# Radical penetration length in a porous low-k film

A radical that enters a pore of a low-k dielectric flies from wall to wall until one of its collisions removes it or it escapes back through the mouth. In a long cylindrical pore of diameter $d$, with diffuse reflection and a small recombination probability $g$ per collision, the radical density decays along the pore as $e^{-z/L}$, with

$$
L=\frac{d}{\sqrt{3g}} .
$$

Route 1 obtains this length from a balance of diffusion and wall loss. Route 2 obtains it from the statistics of a single radical's hops, without a diffusion coefficient. At each **Predict**, write down your answer before reading on.

## The model pore

Both routes start from five premises.

1. **Geometry.** The pore is a straight circular cylinder of diameter $d$. The coordinate $z$ runs along its axis.
2. **Knudsen transport.** Radicals are classical point particles that fly in straight lines between wall collisions. They neither collide nor react in the gas.
3. **First-order loss.** A radical that strikes the wall is removed with probability $g$, which does not depend on position, time, radical density, or the speed and direction of arrival. The probability $g$ counts atoms lost from the gas, not molecules formed.
4. **Diffuse re-emission.** A surviving radical leaves from its point of impact with no memory of its arrival. The probability of leaving into the solid angle $d\Omega$, at an angle $\vartheta$ to the wall normal, is $(\cos\vartheta/\pi)\,d\Omega$. This is the cosine law.
5. **Thermal steady state.** The wall has a uniform temperature $T$ and re-emits radicals with the speeds of a Maxwellian gas at that temperature. The supply of radicals is constant in time.

For radicals of mass $m$ the mean speed of that Maxwellian gas is

$$
\bar v=\sqrt{\frac{8k_BT}{\pi m}} .
$$

Let $n$ be the number of radicals per volume and $\Gamma$ the number that strike a unit area of wall per unit time. In an isotropic gas a fraction $d\Omega/4\pi$ moves in each element of solid angle, so

$$
\Gamma=n\bar v\,\frac{1}{4\pi}\int_0^{\pi/2}\cos\vartheta\;2\pi\sin\vartheta\,d\vartheta=\frac{n\bar v}{4}. \tag{1}
$$

## Route 1: diffusion against wall loss

Let the pore open at $z=0$ and extend into the film toward positive $z$. Take $g\ll1$, so that the rate of re-emission $(1-g)\Gamma$ may be replaced by $\Gamma$ when the transport is calculated. Suppose also that $\Gamma$ changes little over one diameter. We check this supposition against the solution at the end.

### Step 1. The loss rate

> **Predict.** A slice of pore holds radicals in its volume and loses them on its wall. How does the loss rate per radical scale with $d$?

A slice of length $\Delta z$ has volume $\pi d^2\Delta z/4$ and wall area $\pi d\,\Delta z$. The ratio of area to volume is $4/d$. Each unit of wall area removes $g\Gamma$ radicals per unit time, so by (1) the loss per unit volume is

$$
\frac{4}{d}\,g\Gamma=\frac{g\bar v}{d}\,n=\frac{n}{\tau},\qquad \tau=\frac{d}{g\bar v}. \tag{2}
$$

The loss rate per radical, $1/\tau$, is inversely proportional to $d$. Setting aside the factor $g$ shows that a radical meets the wall at the rate $\bar v/d$.

### Step 2. The flux along the pore

> **Predict.** Radicals do not collide with one another. What makes more of them cross a given plane in one direction than in the other?

In calculating the flux, treat the wall as extending without end on both sides of the plane, so that radicals arriving straight from the mouth are left out. Every radical that crosses the plane then comes from a point on the wall. If the wall on one side emits more strongly, that side sends more radicals through the plane.

By the cosine law, a wall element emits $\Gamma\cos\vartheta/\pi$ radicals per unit area, time and solid angle. Seen along the direction of flight, its area is foreshortened by the same factor $\cos\vartheta$. The intensity, counted per unit area perpendicular to the ray, is therefore $\Gamma/\pi$ in every direction. In free flight the intensity is constant along a ray, by Liouville's theorem.

Choose a point in the cross-section at $z$. Describe a direction of flight by its polar angle $\theta$ from the $+z$ axis and its azimuth $\varphi$. Project the ray onto the cross-section, and let $s$ be the distance backward along this projection to the wall. The radical then left the wall at the axial position $z-s\cot\theta$.

The net flux toward $+z$, averaged over the cross-section, is

$$
J=\frac1\pi\left\langle\int_0^{2\pi}\!d\varphi\int_0^\pi \Gamma(z-s\cot\theta)\,\cos\theta\,\sin\theta\,d\theta\right\rangle ,
$$

where the brackets denote the average over the chosen point. For slowly varying $\Gamma$ we insert the linear form

$$
\Gamma(z-s\cot\theta)\approx\Gamma(z)-s\cot\theta\;\Gamma'(z).
$$

> **Predict.** Which of these two terms contributes to the flux, and which to the density?

The constant term gives no flux, because $\cos\theta\sin\theta$ integrates to zero between $0$ and $\pi$. The gradient term gives

$$
J=-\frac{\Gamma'}{\pi}\cdot2\pi\langle s\rangle\int_0^\pi\cos^2\theta\,d\theta=-\pi\langle s\rangle\,\Gamma' . \tag{3}
$$

Here we used the fact that, in a circle, $\langle s\rangle$ is the same for every azimuth.

The density is an integral of the intensity over directions without the weight $\cos\theta$. In that integral the gradient term cancels between $\theta$ and $\pi-\theta$, and the constant term remains. Equation (1) therefore still connects $n$ with $\Gamma$ in a linear gradient.

### Step 3. The geometric average

Put $R=d/2$ and fix the azimuth. Cut the circle into strips parallel to the projected ray. The strip at distance $y$ from the centre has length $\ell=2\sqrt{R^2-y^2}$. Along it $s$ runs from $0$ to $\ell$, so the integral of $s$ along the strip is $\ell^2/2$. Adding the strips gives

$$
\langle s\rangle=\frac{1}{\pi R^2}\int_{-R}^{R}2\,(R^2-y^2)\,dy=\frac{8R}{3\pi}=\frac{4d}{3\pi}.
$$

Substitute this in (3) and use (1):

$$
J=-\frac{4d}{3}\,\frac{d\Gamma}{dz}=-D\,\frac{dn}{dz},\qquad D=\frac{\bar v\,d}{3}. \tag{4}
$$

This is Fick's law, and $D$ is the Knudsen diffusion coefficient of the cylinder.

### Step 4. The balance

> **Predict.** Equations (2) and (4) both contain $\bar v$. At fixed $g$, does a faster radical get farther into the pore?

In the steady state the decrease of the flux along the pore equals the loss, $dJ/dz=-n/\tau$. With (4),

$$
D\,\frac{d^2n}{dz^2}=\frac{n}{\tau}
\qquad\Longrightarrow\qquad
\frac{d^2n}{dz^2}=\frac{3g}{d^2}\,n . \tag{5}
$$

The speed has cancelled. A faster radical diffuses more quickly, but its lifetime is shorter by the same factor.

The solutions of (5) are a growing and a decaying exponential. In a pore without a far end the density must stay bounded. With the density $n_0$ prescribed at the mouth,

$$
n(z)=n_0\,e^{-z/L},\qquad L=\sqrt{D\tau}=\frac{d}{\sqrt{3g}} . \tag{6}
$$

The relative change of this profile over one diameter is of order $d/L=\sqrt{3g}$. The supposition of slow variation is thus consistent with the solution when $\sqrt{3g}\ll1$.

## Route 2: the hops of a single radical

Now let the pore extend without end in both directions. Release one radical from the wall at $z=0$, with the cosine law, and ask where it is removed. Measure axial distances in diameters, $u=z/d$.

### Step 1. The distribution of one hop

> **Predict.** Does the point at which a radical lands depend on the speed with which it left the wall?

It does not. A straight flight is fixed by its starting point and direction, so the distribution of landing points follows from geometry and the cosine law.

Take two wall points separated by $z$ along the axis and by the angle $\psi$ around it. The line that joins them has length $r$, with

$$
r^2=z^2+d^2\sin^2(\psi/2).
$$

Its component along the inward normal at either end is $(d/2)(1-\cos\psi)=d\sin^2(\psi/2)$. It therefore makes the same angle $\vartheta$ with both normals, and

$$
\cos\vartheta=\frac{d\,\sin^2(\psi/2)}{r}.
$$

A receiving element of area $dA=(d/2)\,d\psi\,dz$ subtends the solid angle $\cos\vartheta\,dA/r^2$ at the starting point. By the cosine law, the probability of landing on it is $\cos^2\vartheta\,dA/(\pi r^2)$. Put $\chi=\psi/2$ and integrate around the circumference. The probability density for an axial hop of $u$ diameters is

$$
w(u)=\frac1\pi\int_0^\pi\frac{\sin^4\chi}{\left(u^2+\sin^2\chi\right)^2}\,d\chi . \tag{7}
$$

This function is even in $u$, and it contains neither $m$ nor $T$.

### Step 2. The mean square of one hop

For $a>0$, the substitution $u=a\tan t$ gives

$$
\int_{-\infty}^{\infty}\frac{du}{(u^2+a^2)^2}=\frac{\pi}{2a^3},\qquad
\int_{-\infty}^{\infty}\frac{u^2\,du}{(u^2+a^2)^2}=\frac{\pi}{2a}.
$$

The integrand of (7) is not negative, so we may integrate over $u$ first, with $a=\sin\chi$:

$$
\int_{-\infty}^{\infty} w\,du=\frac12\int_0^\pi\sin\chi\,d\chi=1,\qquad
\int_{-\infty}^{\infty} u^2w\,du=\frac12\int_0^\pi\sin^3\chi\,d\chi=\frac23 . \tag{8}
$$

The first result confirms that the radical lands somewhere with probability one. The second says that one hop has the mean square axial length $2d^2/3$.

### Step 3. The number of hops

> **Predict.** A radical makes about $1/g$ hops, each about one diameter long. Is its final distance from the start of order $d/g$ or of order $d/\sqrt g$?

To be removed at the end of hop $N$, the radical must survive $N-1$ collisions and fail to survive the next. The probability of this, and the resulting mean number of hops, are

$$
P_N=g(1-g)^{N-1},\qquad \sum_{N=1}^\infty NP_N=\frac1g .
$$

All wall points are equivalent, and the radical keeps no memory. Its axial hops are therefore independent of one another and of $N$, and each has zero mean. When their sum is squared and averaged, the cross terms vanish. The position $Z$ of removal has the mean square

$$
\langle Z^2\rangle=\frac1g\cdot\frac{2d^2}{3}=\frac{2d^2}{3g}. \tag{9}
$$

The distance is of order $d/\sqrt g$, because forward and backward hops partly cancel. No expansion in $g$ was made, so (9) holds for $0<g\le1$.

### Step 4. The shape of the distribution

> **Predict.** A sum of a large, fixed number of such hops has a Gaussian distribution, by the central limit theorem. Here the number of hops is itself random. Will the removal sites have a Gaussian distribution?

Define the Fourier transform by $\hat w(q)=\int w(u)\,e^{iqu}\,du$. The transform for a sum of $N$ independent hops is $\hat w^N$. If $p(u)$ is the probability density of the removal site, its transform is a geometric series:

$$
\hat p(q)=\sum_{N=1}^\infty P_N\,\hat w^N=\frac{g\hat w}{1-(1-g)\hat w}=\frac{\hat w}{\hat w+(1-\hat w)/g}. \tag{10}
$$

To find $\hat w$, use the residue theorem at the double pole $u=ia$ or $u=-ia$, according to the sign of $q$:

$$
\int_{-\infty}^\infty\frac{e^{iqu}\,du}{(u^2+a^2)^2}=\frac{\pi}{2a^3}\,\bigl(1+|q|a\bigr)\,e^{-|q|a}.
$$

Applied to (7), this gives

$$
\hat w(q)=\frac12\int_0^\pi\sin\chi\,\bigl(1+|q|\sin\chi\bigr)\,e^{-|q|\sin\chi}\,d\chi . \tag{11}
$$

The function $(1+x)e^{-x}-1+x^2/2$ vanishes at $x=0$. For $x\ge0$ its derivative, $x(1-e^{-x})$, lies between $0$ and $x^2$, so the function lies between $0$ and $x^3/3$. Put $x=|q|\sin\chi$ in (11), and use (8) together with $\int_0^\pi\sin^4\chi\,d\chi=3\pi/8$. The result is

$$
\frac{q^2}{3}-\frac{\pi|q|^3}{16}\;\le\;1-\hat w(q)\;\le\;\frac{q^2}{3}. \tag{12}
$$

> **Predict.** As $g$ becomes small, how must $q$ shrink for the two terms in the last denominator of (10) to stay comparable?

We need $q^2/3$ to be of order $g$. Write $q=\sqrt{3g}\,\kappa$, so that $\kappa$ is the wavenumber belonging to the scaled distance $\sqrt{3g}\,z/d$. Then (12) becomes

$$
\kappa^2\left(1-\frac{3\pi}{16}\sqrt{3g}\,|\kappa|\right)\le\frac{1-\hat w}{g}\le\kappa^2 . \tag{13}
$$

Let $g\to0$ at fixed $\kappa$. The two bounds meet and $\hat w\to1$, so

$$
\hat p\;\longrightarrow\;\frac{1}{1+\kappa^2}=\int_{-\infty}^\infty\frac12\,e^{-|x|}\,e^{i\kappa x}\,dx .
$$

This limit is continuous at $\kappa=0$. By Lévy's continuity theorem, the scaled removal position converges in distribution to the density $e^{-|x|}/2$. In terms of $z$, the limiting probability per unit length is

$$
f(z)=\frac{1}{2L}\,e^{-|z|/L},\qquad L=\frac{d}{\sqrt{3g}} . \tag{14}
$$

The distribution is a two-sided exponential and not a Gaussian. Its mean square is $2L^2$, which agrees with (9).

### Step 5. From removal sites to density

Let a ring of wall at $z=0$ release $S$ radicals per unit time. In the steady state, $Sf(z)$ radicals are removed per unit length and time. This must equal the wall loss per unit length, $\pi d\,g\,\Gamma(z)$. For $L\gg d$ the collision rate varies slowly, and (1) converts it to a density:

$$
n(z)=\frac{4S}{\pi d\,g\,\bar v}\;\frac{e^{-|z|/L}}{2L}. \tag{15}
$$

On either side of the source the density decays with the length found in (6). The speed sets the amplitude of the profile and does not enter its shape.

## What each route assumes

> **Predict.** Both routes use the five premises. At which step does each of them first need $g$ to be small?

Route 1 needs it from the start, in order to equate arrival and re-emission and to linearise $\Gamma$. Route 2 first needs it in the limit that follows (13).

| Point of comparison | Route 1 | Route 2 |
|---|---|---|
| Object followed | Mean density and flux | One radical's sequence of hops |
| Pore and source | One open end, density prescribed there | No ends, source on a ring of wall |
| Use of the cosine law | Intensity independent of direction | Hop distribution (7) |
| Slow variation | Supposed, then checked for consistency | Follows from the limit $g\to0$ |
| Role of speed | Enters $D$ and $\tau$, then cancels | Absent from the hops, enters through (1) |
| Meaning of $L$ | Decay length of the solution of (5) | $\sqrt{\langle Z^2\rangle/2}$ for any $g$, decay length for small $g$ |

**Route 1 assumes a local flux law.** The linear form of $\Gamma$ is used for every ray, including rays nearly parallel to the axis that start far away. The result is a differential equation, which can be solved with other boundary conditions. The density $n_0$ at the mouth is an input to it.

**Route 2 assumes that all hops have the same distribution.** This requires a uniform pore without ends. In return it keeps the long flights, and (13) bounds their effect. At $|\kappa|=1$, the transport term $(1-\hat w)/g$ falls short of its diffusion value by a fraction of at most $(3\pi/16)\sqrt{3g}$.

> **Predict.** At a fixed small $g$, does the exponential law hold out to arbitrarily large $z$?

It does not. For large $|u|$, equation (7) gives $w\approx3/(8u^4)$. Radicals removed at the end of their first hop already contribute $g\,w(u)$ to $p(u)$, and this power law eventually exceeds any decaying exponential. The exponential profile is thus the limit of small $g$ at fixed $z/L$.

## Hydrogen atoms in a model SiCOH film

Represent a porous SiCOH film by straight pores normal to its surface, with an assumed diameter of 2 nm and an assumed recombination probability of 0.0001 for hydrogen atoms. The results below belong to this model.

> **Predict.** Is the penetration length a few diameters, some tens of diameters, or thousands of diameters?

Equation (6) gives $L$ = 115 nm, which is 57.7 diameters. In a pore without ends, an atom would make on average 10000 wall collisions and fly a mean total path $\bar v\tau=d/g$ of 20000 nm, which is 173 times $L$. The parameter of slow variation, $\sqrt{3g}$, is 0.0173. In a pore without a far end, the density would fall to one tenth of $n_0$ at the depth $L\ln10$ = 266 nm.

> **Predict.** Keep $g$ fixed, and either heat the film or replace hydrogen by oxygen. Which of $\bar v$, $D$, $\tau$ and $L$ change?

With atomic masses of 1.008 amu for H and 15.999 amu for O, equations (2), (4) and (6) give:

| Atom | $T$ (K) | $\bar v$ (m/s) | $D$ (cm²/s) | $\tau$ (ns) | $\sqrt{D\tau}$ (nm) |
|---|---|---|---|---|---|
| H | 300 | 2510 | 0.0167 | 7.97 | 115 |
| H | 400 | 2900 | 0.0193 | 6.90 | 115 |
| O | 300 | 630 | 0.00420 | 31.7 | 115 |

The first three quantities change, and $L$ stays the same.

To see how the small-$g$ limit is approached, evaluate (11) and (10) without expansion at $\kappa=1$. The limiting values there are $(1-\hat w)/g=1$ and $\hat p=1/2$. The table adds two larger assumed probabilities at the same diameter.

| $g$ | $L$ (nm) | Lower bound in (13) | $(1-\hat w)/g$ | $\hat p$ |
|---|---|---|---|---|
| 0.01 | 11.5 | 0.8980 | 0.9037 | 0.5230 |
| 0.001 | 36.5 | 0.9677 | 0.9683 | 0.5078 |
| 0.0001 | 115 | 0.9898 | 0.9899 | 0.5025 |

For the model film, in the last row, $\hat p$ is within one percent of its limiting value.

## Two further predictions

> **Predict.** The model film has an assumed thickness $h$ of 200 nm, and each pore ends on a floor that removes no atoms. Is the density at the floor higher or lower than $n_0e^{-h/L}$?

Use (5) with $n(0)=n_0$ and zero flux at $z=h$. The solution is

$$
n(z)=n_0\,\frac{\cosh[(h-z)/L]}{\cosh(h/L)} .
$$

At the floor $n/n_0=1/\cosh(h/L)$, which is 0.343. At the same depth in an endless pore the ratio is 0.177. The density at the floor is higher, because the floor returns atoms that would have travelled deeper.

> **Predict.** Suppose that $g$ is proportional to $e^{-E_a/k_BT}$ with $E_a>0$. Does heating the film increase or decrease $L$?

Since $L$ is proportional to $g^{-1/2}$,

$$
\frac{L(T_2)}{L(T_1)}=\exp\left[\frac{E_a}{2k_B}\left(\frac1{T_2}-\frac1{T_1}\right)\right].
$$

Take an assumed activation energy of 0.1 eV, with $g$ equal to 0.0001 at 300 K. At 400 K the probability is larger by a factor of 2.63, and $L$ falls from 115 nm to 71.2 nm. The hotter atoms move faster, yet they penetrate less deeply, because their hops have the same distribution as before and they survive fewer of them.

The density falls more steeply in the hotter film, as the figure shows on a logarithmic scale for $d$ = 2 nm, with $g$ = 0.0001 at 300 K and $g$ = 2.63 × 10⁻⁴ at 400 K. In an endless pore each profile is a straight line that crosses $n/n_0=1/e$ at $z=L$. A floor at $h$ = 200 nm that removes no atoms flattens both profiles and nearly doubles the density at that depth.

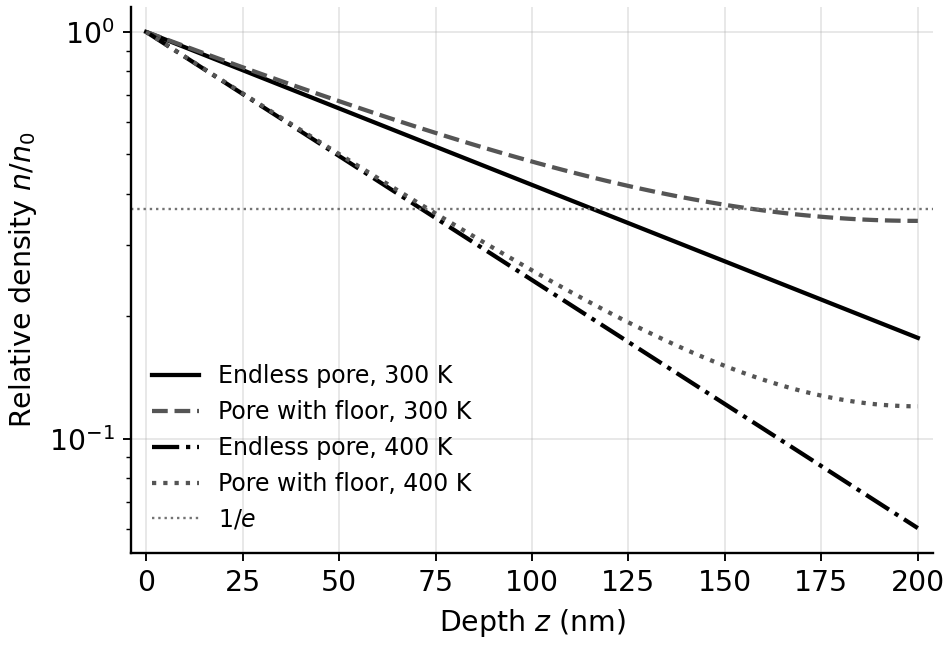

